# The Gibbs–Bogoliubov–Feynman bound and mean field as the best product state

**Conventions.** The Hilbert space has finite dimension, every Hamiltonian is Hermitian, and the temperature is $T>0$, with $\beta=1/k_BT$. The equilibrium state and the free energy of a Hamiltonian $H$ are

$$\rho_H=\frac{e^{-\beta H}}{Z},\qquad Z=\operatorname{Tr}e^{-\beta H},\qquad F=-k_BT\ln Z .$$

A state is a Hermitian matrix $\rho$ with non-negative eigenvalues and unit trace, and $0\ln 0=0$. A classical system with finitely many configurations is the special case in which all matrices are diagonal. Classical spins take the values $s_i=\pm1$, and quantum spins are Pauli matrices $\sigma_i^x,\sigma_i^y,\sigma_i^z$ with eigenvalues $\pm1$. The couplings $J_{ij}$ and the fields $h_i$, $\Gamma$ and $\lambda_i$ are energies. The couplings are real, with $J_{ij}=J_{ji}$ and $J_{ii}=0$. A double sum runs over all $i$ and $j$, so a factor $1/2$ counts each pair once.

## Problem 1. The variational principle for the free energy

For any state $\rho$ define

$$\Phi_H[\rho]=\operatorname{Tr}\rho H+k_BT\operatorname{Tr}\rho\ln\rho .$$

Show that $\Phi_H[\rho]\ge F$, with equality if and only if $\rho=\rho_H$. Do not assume that $\rho$ commutes with $H$.

**Solution.** The definition of $\rho_H$ gives $H=F-k_BT\ln\rho_H$. Therefore

$$\Phi_H[\rho]-F=k_BT\,D,\qquad D=\operatorname{Tr}\rho\,(\ln\rho-\ln\rho_H).$$

Let $\rho$ have orthonormal eigenvectors $|a\rangle$ with eigenvalues $p_a\ge0$, and let $\rho_H$ have orthonormal eigenvectors $|b\rangle$ with eigenvalues $q_b>0$. The overlaps $W_{ab}=|\langle a|b\rangle|^2$ are non-negative. Both bases are complete, so $\sum_aW_{ab}=\sum_bW_{ab}=1$. Evaluating the trace in the basis $|a\rangle$ gives

$$D=\sum_{a,b}W_{ab}\,p_a\ln\frac{p_a}{q_b}.$$

Both states have unit trace, so $\sum_{a,b}W_{ab}(q_b-p_a)=0$. Adding this sum to $D$ gives

$$D=\sum_{a,b}W_{ab}\left[p_a\ln\frac{p_a}{q_b}-p_a+q_b\right]=\sum_{a,b}W_{ab}\int_{q_b}^{p_a}\ln\frac{x}{q_b}\,dx .$$

For $p_a>q_b$ the integrand is positive. For $p_a<q_b$ it is negative and the limits are reversed. Each integral is thus positive unless $p_a=q_b$, and

$$\Phi_H[\rho]\ge F. \tag{1}$$

Equality requires $p_a=q_b$ whenever $\langle a|b\rangle\ne0$. Then $\langle a|(\rho-\rho_H)|b\rangle=(p_a-q_b)\langle a|b\rangle=0$ for all $a$ and $b$, which means $\rho=\rho_H$. Conversely, $\rho=\rho_H$ gives $D=0$.

## Problem 2. The Gibbs–Bogoliubov–Feynman bound

(a) Let $H_0$ be any trial Hamiltonian on the same space, with free energy $F_0$ and thermal averages $\langle\cdots\rangle_0$ at the same temperature. Bound $F$ in terms of these quantities.

(b) Find the best bound for one spin with $H=-h\sigma^z-\Gamma\sigma^x$, using the trial family $H_0=-\lambda\sigma^z$.

**Solution.** (a) Take $\rho=\rho_{H_0}$ in (1). Since $k_BT\ln\rho_{H_0}=F_0-H_0$, the entropy term of $\Phi_H$ equals $F_0-\langle H_0\rangle_0$. Hence

$$F\le F_0+\langle H-H_0\rangle_0 . \tag{2}$$

Problem 1 made no assumption about commutators, so (2) holds for classical and quantum systems alike. Equality requires $\rho_{H_0}=\rho_H$. Taking logarithms shows that this is the case if and only if $H-H_0$ is a multiple of the identity.

(b) Here $F_0=-k_BT\ln(2\cosh\beta\lambda)$, $\langle\sigma^z\rangle_0=\tanh\beta\lambda$ and $\langle\sigma^x\rangle_0=0$. The right side of (2) and its derivative are

$$\Phi(\lambda)=-k_BT\ln(2\cosh\beta\lambda)+(\lambda-h)\tanh\beta\lambda,\qquad \frac{d\Phi}{d\lambda}=\frac{\beta(\lambda-h)}{\cosh^2\beta\lambda}.$$

The derivative changes from negative to positive at $\lambda=h$, so the best bound is $-k_BT\ln(2\cosh\beta h)$. The eigenvalues of $H$ are $\pm\sqrt{h^2+\Gamma^2}$, which gives

$$F=-k_BT\ln\left(2\cosh\beta\sqrt{h^2+\Gamma^2}\right).$$

This lies strictly below the bound for $\Gamma\ne0$. A trial field along $z$ gains none of the free energy supplied by the transverse field.

## Problem 3. Classical spins and the Bragg–Williams free energy

For $N$ classical spins with

$$H=-\frac12\sum_{i,j}J_{ij}s_is_j-\sum_ih_is_i ,$$

minimise the bound (2) over the family $H_0=-\sum_i\lambda_is_i$.

**Solution.** Under $H_0$ the spins are independent. Spin $i$ takes the values $\pm1$ with probabilities $e^{\pm\beta\lambda_i}/(2\cosh\beta\lambda_i)=(1\pm m_i)/2$, where

$$m_i=\langle s_i\rangle_0=\tanh\beta\lambda_i .$$

Independence gives $\langle s_is_j\rangle_0=m_im_j$ for $i\ne j$, and the terms with $i=j$ are absent because $J_{ii}=0$. The right side of (2) is

$$\Phi=\sum_i\left[-k_BT\ln(2\cosh\beta\lambda_i)+\lambda_im_i\right]-\frac12\sum_{i,j}J_{ij}m_im_j-\sum_ih_im_i .$$

Define the entropy of a two-state system by

$$S(m)=-k_B\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right],\qquad S'(m)=-k_B\operatorname{artanh}m . \tag{3}$$

Inserting the exponential form of the probabilities into the logarithms gives

$$-TS(\tanh\beta\lambda)=-k_BT\ln(2\cosh\beta\lambda)+\lambda\tanh\beta\lambda . \tag{4}$$

The bound therefore becomes the Bragg–Williams free energy,

$$F\le F_{\rm BW}(m_1,\dots,m_N)=-\frac12\sum_{i,j}J_{ij}m_im_j-\sum_ih_im_i-T\sum_iS(m_i). \tag{5}$$

This function is continuous on the closed cube $|m_i|\le1$, so it has a minimum there. As $|m_i|\to1$, the outward slope of $-TS$ tends to $+\infty$ by (3), while the slope of the energy stays bounded. A small step inward from the boundary thus lowers $F_{\rm BW}$. The minimum lies in the interior, where all $\lambda_i$ are finite, and it is a stationary point.

Using the symmetry of $J_{ij}$ and $dm_i/d\lambda_i=\beta(1-m_i^2)$, we find

$$\frac{\partial\Phi}{\partial\lambda_i}=\beta\,(1-m_i^2)\Big(\lambda_i-h_i-\sum_jJ_{ij}m_j\Big).$$

The prefactor is positive, so the minimum satisfies

$$\lambda_i=h_i+\sum_jJ_{ij}m_j,\qquad m_i=\tanh\beta\lambda_i . \tag{6}$$

These are the mean-field equations. Inequality (5) holds for every choice of the $m_i$, whether or not it solves (6). If (6) has several solutions, the one with the lowest $F_{\rm BW}$ gives the best bound.

## Problem 4. Quantum spins and the best product state

The transverse-field Ising model is

$$H=-\frac12\sum_{i,j}J_{ij}\sigma_i^z\sigma_j^z-\sum_ih_i\sigma_i^z-\Gamma\sum_i\sigma_i^x . \tag{7}$$

Minimise $\Phi_H$ over all product states $\rho=\rho_1\otimes\cdots\otimes\rho_N$. Show that the result is also the best bound (2) over the family $H_0=-\sum_i\boldsymbol\lambda_i\cdot\boldsymbol\sigma_i$.

**Solution.** Every state of one spin has the form

$$\rho_i=\tfrac12\left(1+\mathbf m_i\cdot\boldsymbol\sigma_i\right),\qquad r_i=|\mathbf m_i|\le1 .$$

Its eigenvalues are $(1\pm r_i)/2$, its entropy is $S(r_i)$, and $\langle\boldsymbol\sigma_i\rangle=\mathbf m_i$. In a product state the entropies add, and averages of operators on different sites factorise. Hence

$$\Phi_H=-\frac12\sum_{i,j}J_{ij}m_i^zm_j^z-\sum_ih_im_i^z-\Gamma\sum_im_i^x-T\sum_iS(r_i). \tag{8}$$

Call the minimum of (8) $F_{\rm MF}$. The boundary argument of Problem 3, applied along the radius of each ball $r_i\le1$, shows that the minimum has all $r_i<1$.

Write $\lambda=|\boldsymbol\lambda|$. Since $(\boldsymbol\lambda\cdot\boldsymbol\sigma)^2=\lambda^2$, the exponential series gives

$$\frac{e^{\beta\boldsymbol\lambda\cdot\boldsymbol\sigma}}{2\cosh\beta\lambda}=\frac12\left(1+\frac{\tanh\beta\lambda}{\lambda}\,\boldsymbol\lambda\cdot\boldsymbol\sigma\right),$$

where $\tanh(\beta\lambda)/\lambda$ stands for its limit $\beta$ at $\lambda=0$. Each product state with all $r_i<1$ is therefore the equilibrium state of one member of the trial family, namely the one with

$$\boldsymbol\lambda_i=k_BT\,\frac{\operatorname{artanh}r_i}{r_i}\,\mathbf m_i .$$

The two minimisations thus have the same result.

By (3), this $\boldsymbol\lambda_i$ is also the gradient of $-TS(r_i)$ with respect to $\mathbf m_i$. Setting the gradient of (8) to zero gives

$$\boldsymbol\lambda_i=\Big(\Gamma,\;0,\;h_i+\sum_jJ_{ij}m_j^z\Big),\qquad \mathbf m_i=\frac{\tanh\beta\lambda_i}{\lambda_i}\,\boldsymbol\lambda_i . \tag{9}$$

The solution of (9) with the lowest value of (8) is the best product state, and (1) gives $F\le F_{\rm MF}$. For $\Gamma=0$, equations (9) reduce to (6).

## Problem 5. The uniform ferromagnet

In (7) take $h_i=0$, $\Gamma\ge0$ and $J_{ij}\ge0$, with the same sum $\sum_jJ_{ij}=J_0>0$ at every site.

(a) Show that a uniform state attains the minimum of (8).

(b) Find that state and $f_{\rm MF}=F_{\rm MF}/N$.

(c) Find the mean-field phase boundary.

**Solution.** (a) The couplings are non-negative and $2m_i^zm_j^z\le(m_i^z)^2+(m_j^z)^2$. Therefore

$$\sum_{i,j}J_{ij}m_i^zm_j^z\le J_0\sum_i(m_i^z)^2 .$$

It follows that $\Phi_H\ge\sum_i\varphi(\mathbf m_i)$, where

$$\varphi(\mathbf m)=-\tfrac12J_0m_z^2-\Gamma m_x-TS(r),\qquad r=|\mathbf m| .$$

Equality holds when all $\mathbf m_i$ are equal. Placing every spin at the minimum of $\varphi$ thus minimises (8), and $f_{\rm MF}=\min\varphi$.

(b) For a uniform state, (9) reads $\boldsymbol\lambda=(\Gamma,0,J_0m_z)$, so $m_y=0$. There are two kinds of solution.

The *disordered* solution has $m_z=0$ and exists at every $T$ and $\Gamma$. By (9) and (4),

$$m_x=\tanh\beta\Gamma,\qquad f_{\rm dis}=-k_BT\ln(2\cosh\beta\Gamma). \tag{10}$$

An *ordered* solution has $m_z\ne0$. The $z$ component of (9) then requires $\tanh(\beta\lambda)/\lambda=1/J_0$. Hence $\mathbf m=\boldsymbol\lambda/J_0$, so that $m_x=\Gamma/J_0$ and

$$r=\tanh(\beta J_0r). \tag{11}$$

The right side is strictly concave for $r>0$, is bounded, and has slope $\beta J_0$ at the origin. Equation (11) therefore has one positive root $r_0(T)$ for $k_BT<J_0$ and none for $k_BT\ge J_0$, where we set $r_0=0$. The ordered solutions are

$$m_x=\frac{\Gamma}{J_0},\qquad m_z=\pm\sqrt{r_0^2-\frac{\Gamma^2}{J_0^2}}, \tag{12}$$

and they exist if and only if $\Gamma<J_0r_0$.

To decide which solution is lower, insert $m_z^2=r^2-m_x^2$ into $\varphi$ and complete the square:

$$\varphi=g(r)+\frac{J_0}{2}\left(m_x-\frac{\Gamma}{J_0}\right)^2-\frac{\Gamma^2}{2J_0},\qquad g(r)=-\tfrac12J_0r^2-TS(r).$$

The derivative $g'(r)=k_BT\operatorname{artanh}r-J_0r$ is negative for $0<r<r_0$ and positive for $r>r_0$, so $g$ is smallest at $r_0$. The state (12) minimises $g$ and makes the square vanish. It is therefore the global minimum wherever it exists. Using (4) with $\lambda=J_0r_0$ gives

$$f_{\rm ord}=g(r_0)-\frac{\Gamma^2}{2J_0},\qquad g(r_0)=\tfrac12J_0r_0^2-k_BT\ln(2\cosh\beta J_0r_0). \tag{13}$$

Thus $f_{\rm MF}=f_{\rm ord}$ for $\Gamma<J_0r_0$, and $f_{\rm MF}=f_{\rm dis}$ otherwise.

(c) By (12), $m_z$ goes continuously to zero as $\Gamma$ rises to $J_0r_0$. Putting $r_0=\Gamma/J_0$ into (11) gives the same boundary as a critical temperature:

$$\Gamma_c(T)=J_0\,r_0(T),\qquad k_BT_c(\Gamma)=\frac{\Gamma}{\operatorname{artanh}(\Gamma/J_0)}\quad(0<\Gamma<J_0). \tag{14}$$

For $\Gamma\to0$ this gives $k_BT_c\to J_0$. For $T\to0$ the root $r_0$ tends to 1, so $\Gamma_c\to J_0$.

## Problem 6. A pair of spins

Find the free energy per spin $f_2$ of

$$H_2=-J_0\,\sigma_1^z\sigma_2^z-\Gamma\,(\sigma_1^x+\sigma_2^x).$$

Compare it with $f_{\rm MF}$ at $\Gamma=J_0$ in the limit $T\to0$. Decide whether the best product state reproduces the equilibrium value of $\langle\sigma_1^z\rangle$.

**Solution.** Use the eigenstates $|\pm\rangle$ of $\sigma^x$, which $\sigma^z$ interchanges. The Hamiltonian splits into one block on $|{+}{+}\rangle,|{-}{-}\rangle$ and one on $|{+}{-}\rangle,|{-}{+}\rangle$:

$$\begin{pmatrix}-2\Gamma&-J_0\\-J_0&2\Gamma\end{pmatrix},\qquad\begin{pmatrix}0&-J_0\\-J_0&0\end{pmatrix}.$$

The eigenvalues are $\pm\sqrt{J_0^2+4\Gamma^2}$ and $\pm J_0$. Hence

$$f_2=-\frac{k_BT}{2}\ln\left[2\cosh\beta J_0+2\cosh\left(\beta\sqrt{J_0^2+4\Gamma^2}\right)\right]. \tag{15}$$

The pair meets the premises of Problem 5 with $J_{12}=J_0$. At $\Gamma=J_0$ the best product state is the disordered one, because $r_0<1$. For $T\to0$ we find $f_{\rm MF}\to-J_0$ and $f_2\to-\sqrt5\,J_0/2$. The difference $f_{\rm MF}-f_2$ tends to 0.118 $J_0$, which is positive as the bound requires.

The unitary operator $\sigma_1^x\sigma_2^x$ commutes with $H_2$ and reverses the sign of $\sigma_1^z$. The equilibrium value of $\langle\sigma_1^z\rangle$ is therefore zero at every $T>0$. The best product state has $m_z\ne0$ for $\Gamma<J_0r_0$. The bound on the free energy thus does not imply that the order parameter of the best product state is the equilibrium one.

## Problem 7. A lower bound from the same principle

Take (7) with $h_i=0$ and $\Gamma\ge0$ on a periodic simple cubic lattice whose side is an even number of sites, at least 4. Nearest neighbours are coupled by $J>0$ and all other couplings vanish, so $J_0=6J$. Show that the free energy per spin $f=F/N$ satisfies

$$f_2\le f\le f_{\rm MF}. \tag{16}$$

**Solution.** The upper bound follows from Problems 4 and 5.

For the lower bound, sort the bonds into six classes. A bond belongs to one of the three axes, and it starts at an even or an odd coordinate along that axis. Within one class, every site lies on one bond and no more. For class $k$ define

$$H^{(k)}=-J_0\sum_{\langle ij\rangle\in k}\sigma_i^z\sigma_j^z-\Gamma\sum_i\sigma_i^x .$$

Each $H^{(k)}$ describes $N/2$ independent copies of the pair in Problem 6, so its free energy is $Nf_2$. Each bond occurs in one class, with strength $J_0=6J$, and the field term occurs in all six. Hence $H=\frac16\sum_kH^{(k)}$.

At fixed $\rho$, the energy term of $\Phi_H[\rho]$ is linear in $H$ and the entropy term does not depend on $H$. Applying (1) to each $H^{(k)}$, with $\rho_H$ as the trial state, gives

$$F=\Phi_H[\rho_H]=\frac16\sum_{k=1}^6\Phi_{H^{(k)}}[\rho_H]\ge Nf_2 .$$

This proves (16). Neither bound depends on $N$, so $0\le f_{\rm MF}-f\le f_{\rm MF}-f_2$ for every such lattice, however large.

## Problem 8. A model uniaxial magnet in a transverse field

A model magnet has one two-level ion on each site of the lattice of Problem 7. The eigenstates of $\sigma^z$ are the two orientations of its moment along the easy axis. A magnetic field $B$ along $x$ is assumed to mix them through $\Gamma=\mu B$. The assumed parameters are $J/k_B$ = 0.25 K and $\mu$ = 0.5 $\mu_B$, where $\mu_B$ is the Bohr magneton. The results are those of this model, not those of a compound such as LiHoF$_4$.

(a) Find the mean-field critical temperature at zero field, and the mean-field critical field for $T\to0$ and at $T$ = 0.9 K.

(b) At that temperature, find the best product state for $B_1$ = 2 T and for $B_2$ = 5 T.

(c) At both fields, compare the bounds from trial fields along $z$, along $x$ and in a free direction. Give an interval that contains $f$.

**Solution.** (a) With $J_0=6J$, equation (14) gives a zero-field critical temperature $J_0/k_B$ = 1.50 K. The critical field for $T\to0$ is $J_0/\mu$ = 4.47 T.

At the given temperature $k_BT/J_0$ = 0.600, and the positive root of (11) is $r_0$ = 0.907. The critical field is then $B_c=J_0r_0/\mu$ = 4.05 T.

(b) At $B_1$ the ratio $\Gamma/J_0$ is 0.448, which is below $r_0$. The best product state is ordered, and (12) gives $m_x$ = 0.448 and $|m_z|$ = 0.789. By (14), it stays ordered at this field up to $T_c$ = 1.39 K. Throughout the ordered region its transverse moment per ion is $\mu m_x=\mu^2B/J_0$, independent of temperature.

At $B_2$ the ratio $\Gamma/J_0$ is 1.12, which exceeds 1. The best product state is therefore disordered at every temperature. At the given temperature, (10) gives $m_z=0$ and $m_x$ = 0.953.

(c) Trial fields along $z$ give $m_x=0$ and reduce (8) to the Bragg–Williams form (5). Its minimum per spin is $g(r_0)$, whatever the value of $B$. Trial fields along $x$ give $m_z=0$ and the minimum $f_{\rm dis}$ of (10). A free direction gives $f_{\rm MF}$. The lower bound is (15).

| Free energy per spin divided by $k_B$, in K | At $B_1$ | At $B_2$ |
|---|---|---|
| Upper bound $g(r_0)$, trial field along $z$ | -0.786 | -0.786 |
| Upper bound $f_{\rm dis}$, trial field along $x$ | -0.854 | -1.701 |
| Upper bound $f_{\rm MF}$, best product state | -0.937 | -1.701 |
| Lower bound $f_2$ | -1.217 | -1.879 |

At $B_1$ the tilted trial field gives a lower value than either restricted family. By (13), it improves on the Bragg–Williams bound by $\Gamma^2/2J_0$, which is 0.150 K in the units of the table. At $B_2$ the best trial field points along $x$, so $f_{\rm MF}=f_{\rm dis}$.

Over what range of fields does tilting the trial field improve the bound? The plot shows the four bounds against $B$ at $T$ = 0.9 K: $f_{\rm MF}$ starts from $g(r_0)$ at zero field, lies below both restricted bounds for $0<B<B_c$, and coincides with $f_{\rm dis}$ from $B_c$ = 4.05 T on. At every field the model's free energy per spin lies between the curves $f_2$ and $f_{\rm MF}$.

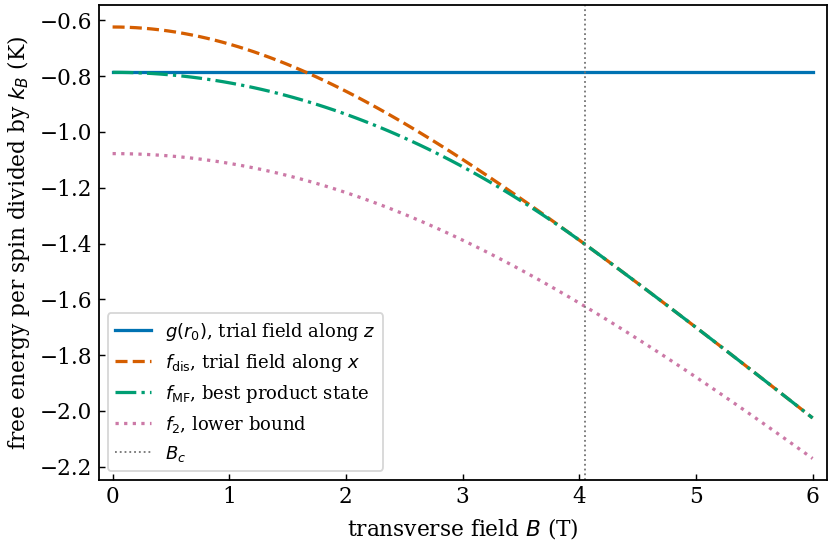

By (16), the model's free energy per spin $f/k_B$ lies between -1.217 K and -0.937 K at $B_1$, and between -1.879 K and -1.701 K at $B_2$. The excess $(f_{\rm MF}-f)/k_B$ of the best product state is non-negative, and it is at most 0.281 K at $B_1$ and 0.178 K at $B_2$.